# The local Lieb–Oxford bound and the parameter κ in PBE, RPBE, SOGGA and revPBE

## 1. Conventions and premises

A generalized gradient approximation (GGA) multiplies the exchange energy density of the local density approximation (LDA) by an enhancement factor $F$ that depends on the density gradient. In the Perdew–Burke–Ernzerhof (PBE) functional and its variants, a parameter $\kappa$ sets the height $1+\kappa$ that $F$ approaches at large gradients. The derivation turns a lower bound on the Coulomb energy into a ceiling on $F$, and thereby on $\kappa$.

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr (0.0529 nm) and energies in hartree (27.2 eV). The electrons are nonrelativistic and their spins are collinear, with spin densities $n_\uparrow(\mathbf r)$ and $n_\downarrow(\mathbf r)$. The total density and the spin polarization are

$$n=n_\uparrow+n_\downarrow,\qquad \zeta=\frac{n_\uparrow-n_\downarrow}{n}.$$

Exchange energies are negative, so a lower bound on the energy is an upper bound on its magnitude.

**Premise 1: Kohn–Sham definitions.** Let $\hat T$ be the kinetic energy operator and $\hat V$ the electron–electron repulsion. Among all antisymmetric wavefunctions with the given spin densities, $\Psi$ minimizes $\langle\hat T+\hat V\rangle$ and $\Phi$ minimizes $\langle\hat T\rangle$. We take $\Phi$ to be a single Slater determinant. With the classical electrostatic energy

$$U[n]=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',$$

the exchange and exchange-correlation energies are

$$E_x=\langle\hat V\rangle_\Phi-U,\qquad E_{xc}=\langle\hat T+\hat V\rangle_\Psi-\langle\hat T\rangle_\Phi-U. \tag{1}$$

**Premise 2: the reference energy.** Dirac's formula for the exchange energy of the unpolarized uniform electron gas defines

$$E_x^{\rm LDA}[n]=\int e_x^{\rm LDA}\,d^3r,\qquad e_x^{\rm LDA}=-A\,n^{4/3},\qquad A=\frac34\left(\frac3\pi\right)^{1/3}, \tag{2}$$

with $A$ = 0.7386. Throughout, the label LDA means this unpolarized expression, even when the density inserted into it is polarized.

**Premise 3: the GGA form.** For an unpolarized density, the GGA exchange energy is

$$E_x^{\rm GGA}[n]=-A\int n^{4/3}F(s)\,d^3r,\qquad s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}\,n^{4/3}}. \tag{3}$$

The reduced gradient $s$ is dimensionless. It is the inverse length $|\nabla n|/n$ divided by twice the local Fermi wavenumber $k_F=(3\pi^2n)^{1/3}$. Setting $F(0)=1$ recovers the uniform gas.

**Premise 4: the Lieb–Oxford theorem.** For any normalized wavefunction of finite kinetic energy, with any number of electrons and with density $n$,

$$\langle\hat V\rangle-U[n]\;\ge\;-C\int n^{4/3}\,d^3r\;=\;\lambda\,E_x^{\rm LDA}[n],\qquad \lambda=\frac CA. \tag{4}$$

The theorem holds with $\lambda_0$ = 2.273, which corresponds to $C$ = 1.68. The second-order GGA (SOGGA) is built on the smaller value $\lambda_S$ = 1.9555. That tighter inequality is a postulate here, since it does not follow from the theorem as quoted. We keep $\lambda$ general until Section 5.

## 2. From the theorem to a bound on exchange

Regroup the second definition in Eq. (1):

$$E_{xc}=\big[\langle\hat V\rangle_\Psi-U\big]+\big[\langle\hat T\rangle_\Psi-\langle\hat T\rangle_\Phi\big].$$

The first bracket obeys Eq. (4). The second is nonnegative, because $\Phi$ minimizes the kinetic energy. Hence $E_{xc}\ge\lambda E_x^{\rm LDA}$.

The correlation energy is the difference

$$E_c=E_{xc}-E_x=\langle\hat T+\hat V\rangle_\Psi-\langle\hat T+\hat V\rangle_\Phi.$$

It is zero or negative, because $\Psi$ minimizes $\langle\hat T+\hat V\rangle$. The two statements form the chain

$$E_x\;\ge\;E_{xc}\;\ge\;\lambda\,E_x^{\rm LDA}[n]. \tag{5}$$

The right side contains the total density and makes no reference to spin. The exchange energy does depend on how the density is divided between the spins, so the next step is to find that dependence.

## 3. Spin scaling

For a Slater determinant, exchange couples orbitals of equal spin. The exchange energy therefore splits into two channels, $E_x=X_\uparrow+X_\downarrow$, with

$$X_\sigma=-\frac12\sum_{i,j}\iint\frac{\phi_{i\sigma}^*(\mathbf r)\,\phi_{j\sigma}(\mathbf r)\,\phi_{j\sigma}^*(\mathbf r')\,\phi_{i\sigma}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

The sums run over the occupied orbitals of spin $\sigma$. The kinetic energy is also a sum over the two spins, so the orbitals of each channel minimize their own kinetic energy at their own density. Thus $X_\sigma=X[n_\sigma]$, with the same functional $X$ for both spins.

An unpolarized density $n$ puts $n/2$ into each channel, so its exchange energy is $E_x^{\rm unp}[n]=2X[n/2]$. Replacing $n$ by $2n_\sigma$ gives $X[n_\sigma]=\tfrac12E_x^{\rm unp}[2n_\sigma]$, and adding the channels gives the spin-scaling relation

$$E_x[n_\uparrow,n_\downarrow]=\tfrac12E_x^{\rm unp}[2n_\uparrow]+\tfrac12E_x^{\rm unp}[2n_\downarrow]. \tag{6}$$

We extend the GGA to polarized densities by requiring Eq. (6). Inserting Eq. (3), the energy density of one channel is

$$e_{x\sigma}=-\frac A2\,(2n_\sigma)^{4/3}F(s_\sigma)=-2^{1/3}A\,n_\sigma^{4/3}F(s_\sigma), \tag{7}$$

where $s_\sigma$ is the reduced gradient of the doubled density:

$$s_\sigma=\frac{|\nabla(2n_\sigma)|}{2(3\pi^2)^{1/3}(2n_\sigma)^{4/3}}=\frac{|\nabla n_\sigma|}{2(6\pi^2)^{1/3}\,n_\sigma^{4/3}}. \tag{8}$$

For an unpolarized density $2n_\sigma=n$, so $s_\sigma=s$. For a fully polarized one $n_\uparrow=n$, so $s_\uparrow=2^{-1/3}s$.

Now write $2n_\uparrow=(1+\zeta)n$ and $2n_\downarrow=(1-\zeta)n$, add the two channels, and divide by $e_x^{\rm LDA}=-An^{4/3}$:

$$R\equiv\frac{e_{x\uparrow}+e_{x\downarrow}}{e_x^{\rm LDA}}=\tfrac12\Big[(1+\zeta)^{4/3}F(s_\uparrow)+(1-\zeta)^{4/3}F(s_\downarrow)\Big]. \tag{9}$$

The ratio $R$ is the total enhancement of exchange over the unpolarized LDA, from gradients and spin together.

## 4. Local enforcement and the ceiling on F

Equation (5) is an inequality between integrals. We adopt its pointwise counterpart for the GGA exchange energy density as a premise.

**Premise 5: local enforcement.** The particular integrand in Eq. (7) must satisfy the bound at every point of every density:

$$e_{x\uparrow}+e_{x\downarrow}\ge\lambda\,e_x^{\rm LDA},\qquad\text{that is,}\qquad R\le\lambda. \tag{10}$$

The inequality reverses because $e_x^{\rm LDA}$ is negative. Integrating Eq. (10) over space shows that a GGA which satisfies it obeys $E_x\ge\lambda E_x^{\rm LDA}$ for every density.

### The necessary condition

Apply Eq. (10) to a fully polarized density. With $\zeta=1$, the second term of Eq. (9) vanishes and the first gives

$$R=\tfrac12\,2^{4/3}F(s_\uparrow)=2^{1/3}F(s_\uparrow).$$

The value of a density and its gradient at a point can be chosen independently, so $s_\uparrow$ can be any nonnegative number. Equation (10) thus requires

$$\boxed{F(s)\le F_{\max}=\frac{\lambda}{2^{1/3}}\quad\text{for all } s\ge0.} \tag{11}$$

### The condition is sufficient

Suppose that Eq. (11) holds. Both weights in Eq. (9) are nonnegative, so

$$R\le g(\zeta)\,F_{\max},\qquad g(\zeta)=\tfrac12\Big[(1+\zeta)^{4/3}+(1-\zeta)^{4/3}\Big]. \tag{12}$$

The function $g$ is even, and its derivative

$$g'(\zeta)=\tfrac23\Big[(1+\zeta)^{1/3}-(1-\zeta)^{1/3}\Big]$$

is positive for $0<\zeta\le1$. So $g$ rises from $g(0)=1$ to its maximum $g(\pm1)=2^{1/3}$, and $R\le2^{1/3}F_{\max}=\lambda$ at every polarization. Equations (10) and (11) are equivalent. Of the allowed total enhancement $\lambda$, full polarization uses a factor $2^{1/3}$, and the rest is left for the gradient.

### The same ceiling for each spin channel

The occupied orbitals of one spin form a determinant of their own, with density $n_\sigma$ and with $\langle\hat V\rangle-U=X[n_\sigma]$. Equation (4) applies to that determinant too, so $X[n_\sigma]\ge-\lambda A\int n_\sigma^{4/3}d^3r$. The local version of this inequality is

$$e_{x\sigma}\ge-\lambda A\,n_\sigma^{4/3}. \tag{13}$$

By Eq. (7), it says $2^{1/3}F(s_\sigma)\le\lambda$, which is Eq. (11) again. We call Eq. (10) the *total-density form* and Eq. (13) the *channel form*.

Imposed on all densities, the two forms give the same ceiling. At a given point they can differ. In an unpolarized density the total-density form demands $F\le\lambda$, whereas the channel form demands the stricter $F\le\lambda/2^{1/3}$.

### Including correlation

Let a correlation energy density $e_c\le0$ be added, and impose the local bound on the sum $e_{x\uparrow}+e_{x\downarrow}+e_c$. Dropping $e_c$ cannot lower the sum, so Eq. (10) follows, and with it Eq. (11). The ceiling is therefore also necessary for local enforcement of $E_{xc}\ge\lambda E_x^{\rm LDA}$. The bound on the sum further requires $e_c/e_x^{\rm LDA}\le\lambda-R$, which is a condition on the correlation functional.

## 5. The value of κ in PBE, RPBE and SOGGA

PBE, its two revisions RPBE and revPBE, and SOGGA are defined by enhancement factors of the form

$$F(s)=1+\kappa\,h(u),\qquad u=\frac{\mu s^2}{\kappa},\qquad \mu>0,\quad\kappa>0, \tag{14}$$

with one of three switching functions:

$$h_P(u)=\frac{u}{1+u},\qquad h_R(u)=1-e^{-u},\qquad h_S(u)=\tfrac12\big[h_P(u)+h_R(u)\big]. \tag{15}$$

PBE and revPBE use $h_P$, RPBE uses $h_R$, and SOGGA uses $h_S$. The coefficient $\mu$ is given as part of each definition: it is 0.21951 for PBE, RPBE and revPBE, and $10/81$ for SOGGA.

The derivatives are

$$h_P'=\frac1{(1+u)^2},\qquad h_R'=e^{-u},\qquad h_S'=\tfrac12\big(h_P'+h_R'\big).$$

Each switching function therefore starts at zero with unit slope, rises strictly, and tends to 1 as $u\to\infty$. Two consequences follow:

$$F(s)=1+\mu s^2+O(s^4)\quad(s\to0),\qquad \sup_sF=\lim_{s\to\infty}F(s)=1+\kappa. \tag{16}$$

The two parameters have separate roles. The leading gradient correction contains $\mu$ and not $\kappa$, and the limiting height contains $\kappa$ and not $\mu$.

Since $F$ comes arbitrarily close to $1+\kappa$ without exceeding it, Eq. (11) is equivalent to $1+\kappa\le\lambda/2^{1/3}$. This leaves an interval of allowed values, and one more premise selects a member of it.

**Premise 6: saturation.** PBE, RPBE and SOGGA take the largest $\kappa$ that their bound allows. Then

$$\boxed{\kappa=\frac{\lambda}{2^{1/3}}-1.} \tag{17}$$

With $\lambda_0$, the ceiling is 1.804 and $\kappa_0$ = 0.804. This value serves both PBE and RPBE, because Eq. (17) does not depend on the switching function. With $\lambda_S$, the ceiling is 1.552 and $\kappa_S$ = 0.552, the SOGGA value. All later numbers use these two values of $\kappa$ unrounded.

The revPBE functional replaces Premise 6 by the given value $\kappa_{\rm rev}$ = 1.245. By Eqs. (9) and (16), the least upper bound of $R$ over all densities is $2^{1/3}(1+\kappa)$, which the last column lists.

| Functional | Switching function | $\kappa$ | $\sup F$ | $\sup R$ |
|---|---|---|---|---|
| PBE | $h_P$ | 0.804 | 1.804 | 2.273 |
| RPBE | $h_R$ | 0.804 | 1.804 | 2.273 |
| SOGGA | $h_S$ | 0.552 | 1.552 | 1.9555 |
| revPBE | $h_P$ | 1.245 | 2.245 | 2.829 |

## 6. How revPBE breaks the bound

In this section and the next, $\lambda=\lambda_0$ and $F_{\max}=1+\kappa_0$.

### The crossing point

With the abbreviation $y=\mu s^2$, the form shared by PBE and revPBE reads

$$F=1+\frac{\kappa y}{\kappa+y},\qquad \frac{\partial F}{\partial\kappa}=\frac{y^2}{(\kappa+y)^2}.$$

The derivative is positive for $s>0$, so raising $\kappa$ lifts revPBE above PBE at every nonzero gradient. RPBE also lies above PBE: the inequality $e^u>1+u$ for $u>0$ gives $h_R-h_P=1/(1+u)-e^{-u}>0$. RPBE obtains its increase from the shape of $h$ and keeps the limiting height, whereas revPBE raises the limiting height above the ceiling.

The revPBE factor reaches the ceiling when

$$\frac{\kappa_{\rm rev}\,y}{\kappa_{\rm rev}+y}=\kappa_0.$$

Multiplying by the denominator and collecting the terms in $y$ gives $(\kappa_{\rm rev}-\kappa_0)\,y=\kappa_0\kappa_{\rm rev}$. Since $\kappa_{\rm rev}>\kappa_0$, there is one positive solution:

$$\boxed{\mu s_c^2=\frac{\kappa_0\,\kappa_{\rm rev}}{\kappa_{\rm rev}-\kappa_0}.} \tag{18}$$

The right side equals 2.27, so $s_c$ = 3.22. Because $F$ rises strictly, revPBE violates the channel form, Eq. (13), at every point where $s_\sigma>s_c$.

The reduced gradient $s$ runs along the horizontal axis of the figure, which shows the four enhancement factors of Eq. (14) with $\mu$ and $\kappa$ fixed at their values from Section 5. PBE and RPBE approach the ceiling 1.804 from below, RPBE much faster, and SOGGA stays under its own ceiling 1.552. Only revPBE crosses its ceiling, at $s_c$ = 3.22, and it goes on rising toward 2.245.

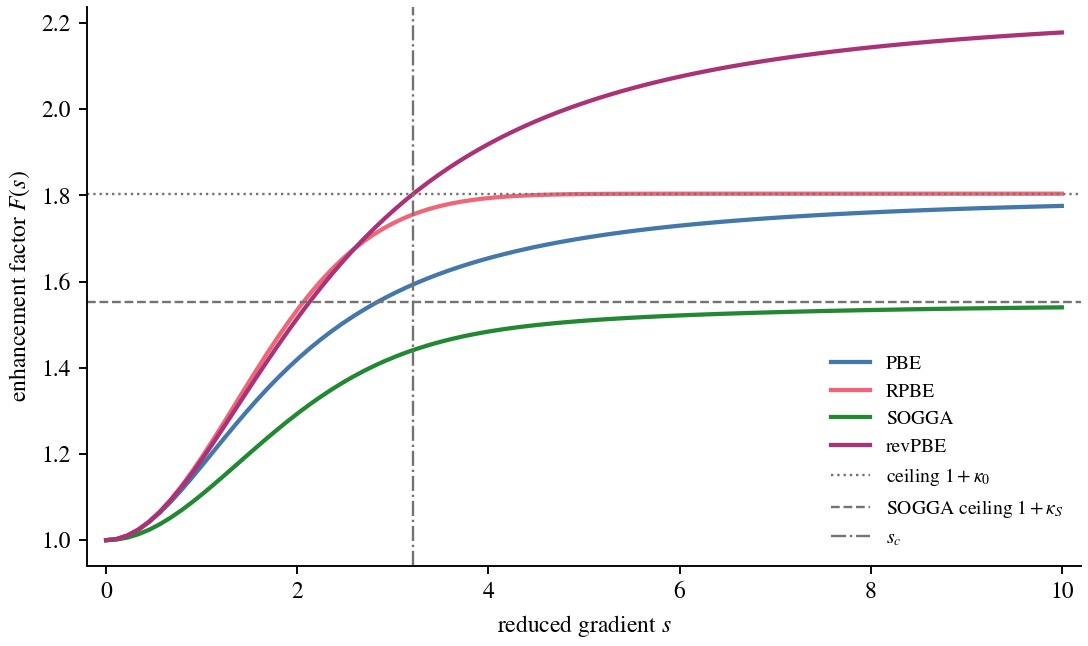

### The role of polarization

In a fully polarized density the two local forms coincide, and both fail for $s_\uparrow>s_c$. At partial polarization, Eq. (9) gives $R<g(\zeta)(1+\kappa_{\rm rev})$, and $R$ approaches this value when both reduced gradients grow. The total-density form can therefore fail when $|\zeta|$ exceeds the threshold $\zeta_*$ defined by

$$g(\zeta_*)=\frac{\lambda_0}{1+\kappa_{\rm rev}}. \tag{19}$$

The right side is 1.0125. It lies between 1 and $2^{1/3}$, so there is one root between 0 and 1, namely $\zeta_*$ = 0.236. For $|\zeta|\le\zeta_*$, and in particular for an unpolarized density, revPBE satisfies the total-density form at every gradient.

### The integrated bound can fail too

A local violation can be outweighed by other regions of space. To see what happens to the integral, define the weighted mean

$$\langle F\rangle=\frac{\int n^{4/3}F\,d^3r}{\int n^{4/3}\,d^3r}. \tag{20}$$

For a fully polarized density, Eq. (7) gives $E_x^{\rm GGA}=2^{1/3}\langle F\rangle E_x^{\rm LDA}$, with $F$ evaluated at $s_\uparrow$. The integrated bound fails if $\langle F\rangle>F_{\max}$. We now construct a density that puts nearly all its weight at large gradients.

Take one spin-up electron with the rippled Gaussian density

$$n_q(\mathbf r)=n_G(r)\left(1+\tfrac12\sin qx\right),\qquad n_G=\pi^{-3/2}e^{-r^2}.$$

The sine term is odd in $x$, so $n_q$ is normalized for every wavenumber $q$. It is the density of the orbital $\sqrt{n_q}$, to which the theorem applies. Its derivative along $x$ is

$$\partial_xn_q=\left(1+\tfrac12\sin qx\right)\partial_xn_G+\tfrac q2\,n_G\cos qx.$$

Choose a small fraction $\epsilon$. Exclude the space outside a large sphere, and also the thin slabs in which $|\cos qx|\le\delta$. The slabs fill a fraction $(2/\pi)\arcsin\delta$ of each period, and the ripple factor stays between $1/2$ and $3/2$. A large enough sphere and a small enough $\delta$ therefore make the excluded weight less than $\epsilon$ for all large $q$.

In the remaining region, $n_q$ stays between fixed positive limits and the first term of the derivative is bounded. The second term has a magnitude of at least $q\delta n_G/2$. So $s_\uparrow\to\infty$ uniformly there as $q\to\infty$, and $F\to1+\kappa$.

Since $1\le F<1+\kappa$ everywhere, the excluded region lowers the mean by less than $\kappa\epsilon$. As $\epsilon$ is arbitrary,

$$\lim_{q\to\infty}\frac{E_x^{\rm GGA}}{E_x^{\rm LDA}}=2^{1/3}(1+\kappa). \tag{21}$$

For revPBE this limit is 2.829, which exceeds $\lambda_0$. At sufficiently large finite $q$, revPBE thus violates the integrated bound on exchange. For the family of Eq. (14), the condition $\kappa\le\lambda/2^{1/3}-1$ is consequently both necessary and sufficient for $E_x^{\rm GGA}\ge\lambda E_x^{\rm LDA}$ to hold for all densities.

## 7. Numerical illustration: a model of the N₂ density tail

We represent the outer density of a molecule of the process gas N₂ by a model that is assumed to be spherical, unpolarized and exponential:

$$n(r)=n_0\,e^{-a(r-r_0)},\qquad n_\uparrow=n_\downarrow=\frac n2,\qquad r\ge r_0. \tag{22}$$

Where the potential has vanished, an orbital with binding energy $I$ obeys $\nabla^2\phi=2I\phi$, whose decaying spherical solution is $e^{-\sqrt{2I}\,r}/r$. The model keeps the exponential factor of its square, so $a=2\sqrt{2I}$.

The assumed parameters are $I$ = 15 eV, $r_0$ = 3 bohr and $n_0$ = 0.01 bohr⁻³. They give $a$ = 2.10 bohr⁻¹. All results below belong to this model.

### Where the ceiling is crossed

Since $|\nabla n|=an$, Eqs. (3) and (8) give

$$s_\sigma=s(r)=\frac{a}{2(3\pi^2n)^{1/3}}=s_0\,e^{a(r-r_0)/3},\qquad s_0=\frac{a}{2(3\pi^2n_0)^{1/3}}. \tag{23}$$

The decay constant is fixed while the Fermi wavenumber falls, so the reduced gradient grows without limit. It starts at $s_0$ = 1.58, below $s_c$, and passes $s_c$ once. Solving Eq. (23) for the radius and the density at that point gives

$$r_c=r_0+\frac3a\ln\frac{s_c}{s_0},\qquad n_c=\frac{a^3}{24\pi^2s_c^3}. \tag{24}$$

The crossing lies at $r_c$ = 4.02 bohr (0.213 nm), where $n_c$ = 0.00118 bohr⁻³ (7.93 × 10²¹ cm⁻³).

The table gives the four enhancement factors along the tail. At finite $r$, where $h<1$, a PBE, RPBE or SOGGA entry that equals its ceiling does so through rounding.

| $r$ (bohr) | $s$ | PBE | RPBE | SOGGA | revPBE |
|---|---|---|---|---|---|
| 3 | 1.58 | 1.325 | 1.396 | 1.216 | 1.379 |
| 4.02 | 3.22 | 1.594 | 1.756 | 1.441 | 1.804 |
| 5 | 6.39 | 1.738 | 1.804 | 1.525 | 2.093 |
| 7 | 25.9 | 1.800 | 1.804 | 1.550 | 2.235 |
| $\infty$ | $\infty$ | 1.804 | 1.804 | 1.552 | 2.245 |

Beyond $r_c$, revPBE breaks the channel form in both spin channels. It still satisfies the total-density form, because $\zeta=0$ and its limit 2.245 is below $\lambda_0$ = 2.273.

### How much charge and energy are involved

For a radius $\rho\ge r_0$ and a power $p>0$, two integrations by parts give

$$\int_\rho^\infty4\pi r^2n^p\,dr=4\pi\,n(\rho)^p\left(\frac{\rho^2}{b}+\frac{2\rho}{b^2}+\frac{2}{b^3}\right),\qquad b=pa. \tag{25}$$

With $p=1$, the region beyond $r_c$ holds 0.144 electrons, out of 0.737 in the whole model tail. With $p=4/3$ and the factor $-A$, its LDA exchange energy is −0.216 eV, out of −2.21 eV. The violating region thus carries 9.7 percent of the tail's weight in Eq. (20).

In that region the revPBE exchange energy falls below the integral of the channel limit, summed over both spins, by

$$\Delta=A\int_{r_c}^\infty4\pi r^2\,n^{4/3}\big[F_{\rm rev}(s(r))-F_{\max}\big]\,dr. \tag{26}$$

Numerical integration gives $\Delta$ = 28.5 meV.

Taken over the whole tail $r\ge r_0$, the weighted mean $\langle F\rangle$ is 1.440 for PBE, 1.553 for RPBE, 1.310 for SOGGA and 1.555 for revPBE. The revPBE mean is below the ceiling 1.804, so the margin between $r_0$ and $r_c$ outweighs the excess $\Delta$. In this model tail, PBE, RPBE and SOGGA respect their ceilings at every radius, while revPBE respects its ceiling on average and exceeds it at every radius beyond 0.213 nm.